Lecturer: Take a model of an In₂O₃ channel film grown by pulsed laser deposition at a low rate R, in thickness per unit time, under a constant oxygen pressure p and at a fixed temperature. Let f be the fraction of oxygen sites that are vacant in the buried film. I claim that

f = f₀ exp(−D), with D = k p a/R. (1)

Student: I can't accept that until you define f₀, k and a and give me the premises.

Lecturer: There are four premises.

P1. The surface is flat and advances at the constant rate R. Oxygen sites are spread evenly through the film, n per unit volume, and neither sites nor vacancies move relative to the substrate.

P2. A newly deposited site is vacant with probability f₀.

P3. A vacant site less than a depth a below the surface fills with probability k p dt in a short time dt, whatever its history. A deeper site does not fill.

P4. A filled site stays filled.

The constants n, f₀, k and a do not depend on p or R. The unit of k is 1/(Pa s), so k p is a rate and D is a pure number.

Student: A laser deposits in pulses, so P1 already conflicts with your setting.

Lecturer: Read R as the average rate for now. I will derive (1) twice under P1 and then put the pulses back.

First derivation: counting the sites that oxygen misses

Lecturer: Mark a thin sheet of M oxygen sites deposited at the same instant. By P1 the sheet lies at depth R t after a time t, so it is exposed to oxygen for the time

τ = a/R.

Represent the filling by oxygen deliveries, each of which picks one of the M sites at random, independently of the other deliveries. They arrive at the average rate k p per site. A delivery to a vacant site fills it, and a delivery to an occupied site changes nothing.

Student: Why waste deliveries on occupied sites? They could seek out the vacancies.

Lecturer: Then the number of fillings per unit time would not fall as the vacancies are used up. With random picks, a sheet holding V vacancies has M k p × V/M = k p V fillings per unit time, which is the first-order rate of P3.

During its exposure the sheet receives m = M k p τ = M D deliveries, which I first treat as a fixed whole number. One delivery misses a chosen site with probability 1 − 1/M, so all of them miss it with probability (1 − 1/M)^m. By P4 a site is buried vacant if it was born vacant and was missed every time. The deliveries take no account of how it was born, so the probabilities multiply:

f = f₀ (1 − 1/M)^(M D). (2)

The logarithm of the last factor is M D ln(1 − 1/M) = −D − D/(2M) − …, which tends to −D for a large sheet. That gives (1).

Student: You needed an infinite sheet, and you fixed a number that should fluctuate. Random arrivals don't come in a set quota.

Lecturer: Removing the quota removes the need for the limit. Independent arrivals at a constant rate follow the Poisson distribution, so the probability of m deliveries is exp(−M D) (M D)^m/m!. Average the probability of being missed over m = 0, 1, 2, …, using the exponential series:

f/f₀ = exp(−M D) Σ [M D (1 − 1/M)]^m/m!
= exp(−M D) exp(M D − D)
= exp(−D). (3)

This holds for a sheet of any size M, with f the expected vacant fraction.

Second derivation: a conservation law in the frame of the surface

Student: Now get it without marked sites, deliveries or an exposure time.

Lecturer: Ride with the surface, and let x be the depth below it, positive into the film. In this frame the solid streams toward larger x at speed R. Let c(x, t) be the number of vacancies per unit volume. By P1 they are carried with the solid, so their flux is R c. By P3 and P4 they vanish at the rate k p c per unit volume for 0 < x < a, and none are created there.

For a slab of unit area between x and x + Δx, the vacancy content changes by inflow minus outflow minus filling. To first order in Δx,

Δx ∂c/∂t = R c(x, t) − R c(x + Δx, t) − k p c Δx.

Divide by Δx and let it tend to zero:

∂c/∂t + R ∂c/∂x = −k p c. (4)

P2 supplies the boundary condition c(0, t) = n f₀. In a steady state the time derivative vanishes, so dc/c = −(k p/R) dx. Integration from the surface gives

c(x) = n f₀ exp(−k p x/R). (5)

Beyond x = a there is no sink, and the stream carries the value c(a) unchanged into the film. Hence f = c(a)/n = f₀ exp(−k p a/R), which is (1) again.

Student: You assumed a steady state. The film could remember how it started.

Lecturer: Start the clock when the film is at least a thick, with any profile you like. Write the difference between c and the steady profile (5) as w(x, t) exp(−k p x/R). Substitution in (4) cancels the sink term and leaves

∂w/∂t + R ∂w/∂x = 0, with w(0, t) = 0.

So w is a function of x − R t, and the boundary condition makes it zero wherever x < R t. Once the film has grown by a further thickness a, the whole surface layer has the profile (5).

Student: Do the vacancies add up? Whatever enters and is not buried must have been filled.

Lecturer: Integrate the sink over the layer, using (5). Per unit area and time,

∫₀ᵃ k p c dx = R n f₀ [1 − exp(−D)] = R n f₀ − R n f. (6)

The right side is the rate at which vacancies are deposited minus the rate at which they are buried.

Student: Then I can skip the differential equation. I treat the layer as one box of vacancy density n f and write the same balance as k p a n f = R n f₀ − R n f. That gives

f = f₀/(1 + D), (7)

and there is no exponential in it.

Lecturer: You have set the density that leaves the box equal to the average density inside it. That describes a layer that is kept mixed, which P1 excludes. In (5) the density falls with depth, so the material that leaves is poorer in vacancies than the average.

The law in numbers

Student: What does (1) say about slow growth?

Lecturer: Assume the model parameters a = 0.3 nm, k = 0.1 per pascal per second and f₀ = 0.01. The results belong to this model and are not measured properties of In₂O₃. At p = 1 Pa and R = 0.009 nm/s the exposure lasts 33.3 s, so D = 3.33 and f = 3.57 × 10⁻⁴.

Halving R doubles D and therefore squares the ratio f/f₀, which gives f = 1.27 × 10⁻⁵. Doubling p does the same. Doubling both leaves f unchanged, because (1) contains p and R through p/R alone. To bury a fraction no greater than a target f₁ < f₀, invert (1):

R ≤ k p a/ln(f₀/f₁). (8)

For f₁ = 10⁻⁵ at the same pressure, the largest allowed rate is 0.00434 nm/s.

What each route assumes

Student: Both routes use P1 to P4, so their agreement can't prove those premises.

Lecturer: Correct, it checks the deduction. They use the premises differently, though. The counting route assumes independent random deliveries and one common exposure time for all sites. It needs no density field and no steady state, and it uses the motion of the surface just to fix τ.

The conservation route assumes a smooth mean density, a sink linear in that density, and a flux R c with constant R and no diffusion term. It needs no statistics of arrivals, and it yields the depth profile as well as the buried fraction.

Student: Then the pulses break the second route as you wrote it, because the surface stands still between them.

Lecturer: Yes, but counting survives. Let instantaneous pulses arrive at frequency ν, each adding a flat slice of thickness δ < a, so that R = ν δ. Keep p constant between pulses. By (3), a vacancy survives one interval with probability exp(−q), where q = k p/ν.

Write a/δ = N + θ, with N a whole number and 0 ≤ θ < 1, so that D = (N + θ) q. A site deposited at depth s within its slice lies at depth s + j δ after j further pulses, and it is exposed while that depth is less than a. The fraction θ of the slice with s < θ δ is exposed for N + 1 intervals, and the rest for N intervals. Therefore

f/f₀ = (1 − θ) exp(−N q) + θ exp(−(N + 1) q)
= exp(−D) [(1 − θ) exp(θ q) + θ exp(−(1 − θ) q)]. (9)

If a/δ is a whole number, the bracket equals 1 and (1) holds unchanged. Otherwise its expansion in q is 1 + θ(1 − θ) q²/2 + …. For our model at ν = 1 Hz, a/δ = 33.3 and q = 0.100, and the pulses raise f by 0.11 percent.

Student: That still relies on flat slices. Suppose the material lands in patches, so that some sites are covered at once and others wait.

Lecturer: Then the common exposure time is lost. Let each pulse seal each exposed site under a patch of thickness a with probability b = δ/a, independently of earlier pulses and of the deliveries. The average rate is still R. A site is exposed for j = 1, 2, … intervals with probability b (1 − b)^(j − 1). Its mean exposure is 1/b intervals, which is still the time a/R. Weighting each j by the survival probability exp(−j q) gives a geometric series:

f/f₀ = Σ b (1 − b)^(j − 1) exp(−j q) = b/[exp(q) − 1 + b]. (10)

For our model this gives f = 0.00222, which is 6.2 times the value from (1). Since q = b D, the limit of small b at fixed D is 1/(1 + D).

Student: That is my box result (7). So the mean exposure time doesn't determine f.

Lecturer: It does not. Let the exposure time be y a/R, where y is a random number of mean 1 that is independent of the deliveries. With angle brackets for the average over y, counting gives

f = f₀ ⟨exp(−D y)⟩ ≥ f₀ exp(−D). (11)

The inequality is Jensen's, which applies because the exponential is convex. So (1) is the lowest buried fraction for a given mean exposure. If the distribution of y does not depend on p or R, then f is still a function of p/R, even when it is not an exponential.

Student: One more objection. By (1) I can make f as small as I like by growing slowly enough. What if oxygen can also leave?

Lecturer: Then P4 fails, and the conservation route shows the effect. Let occupied sites in the surface layer empty at a constant rate g, and write φ = c/n. The steady form of (4) gains a source:

R dφ/dx = −k p φ + g (1 − φ).

The right side vanishes at φ = fₑ, where fₑ = g/(k p + g). The difference φ − fₑ then obeys R d(φ − fₑ)/dx = −(k p + g)(φ − fₑ). Integrating from φ(0) = f₀ to x = a gives

f = fₑ + (f₀ − fₑ) exp[−(k p + g) a/R]. (12)

For g = 0 this is (1). For g > 0, slow growth drives f toward fₑ, which depends on p and not on R. With an assumed g = 0.0001 per second, our model gives f = 0.00132 at the original p and R, but f = 8.38 × 10⁻⁴ when both are doubled.

The three laws nearly agree for fast growth, but for slow growth only (1) falls steeply: the patch result (10) falls far more gently, and (12) levels off at fₑ = 0.0010. The curves show f against R at p = 1 Pa with our values of a, k and f₀, taking ν = 1 Hz for the patches and g = 0.0001 per second for (12).

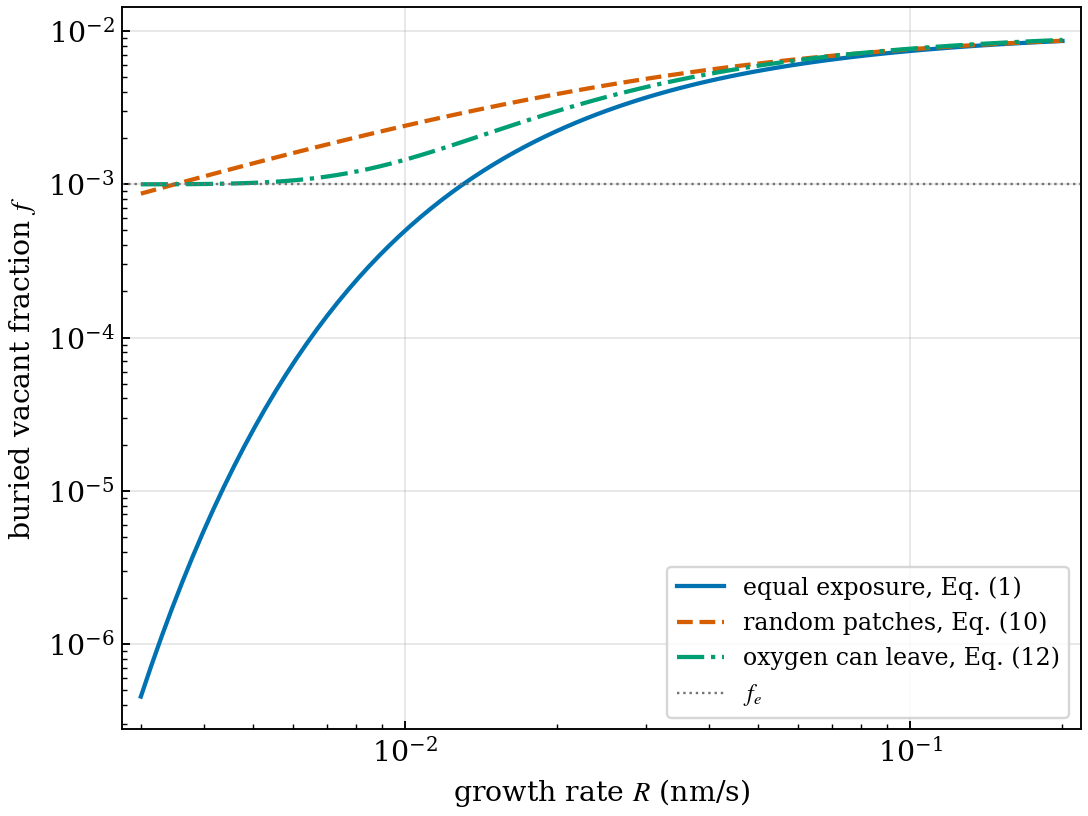

Student: So the exponential and the p/R rule rest on different conditions.

Lecturer: Yes. We obtained the p/R rule from irreversible filling at a rate proportional to p, immobile vacancies, constants independent of p and R, and exposure times that scale as 1/R. Adding the condition that every site is exposed for the same time a/R gives f = f₀ exp(−k p a/R).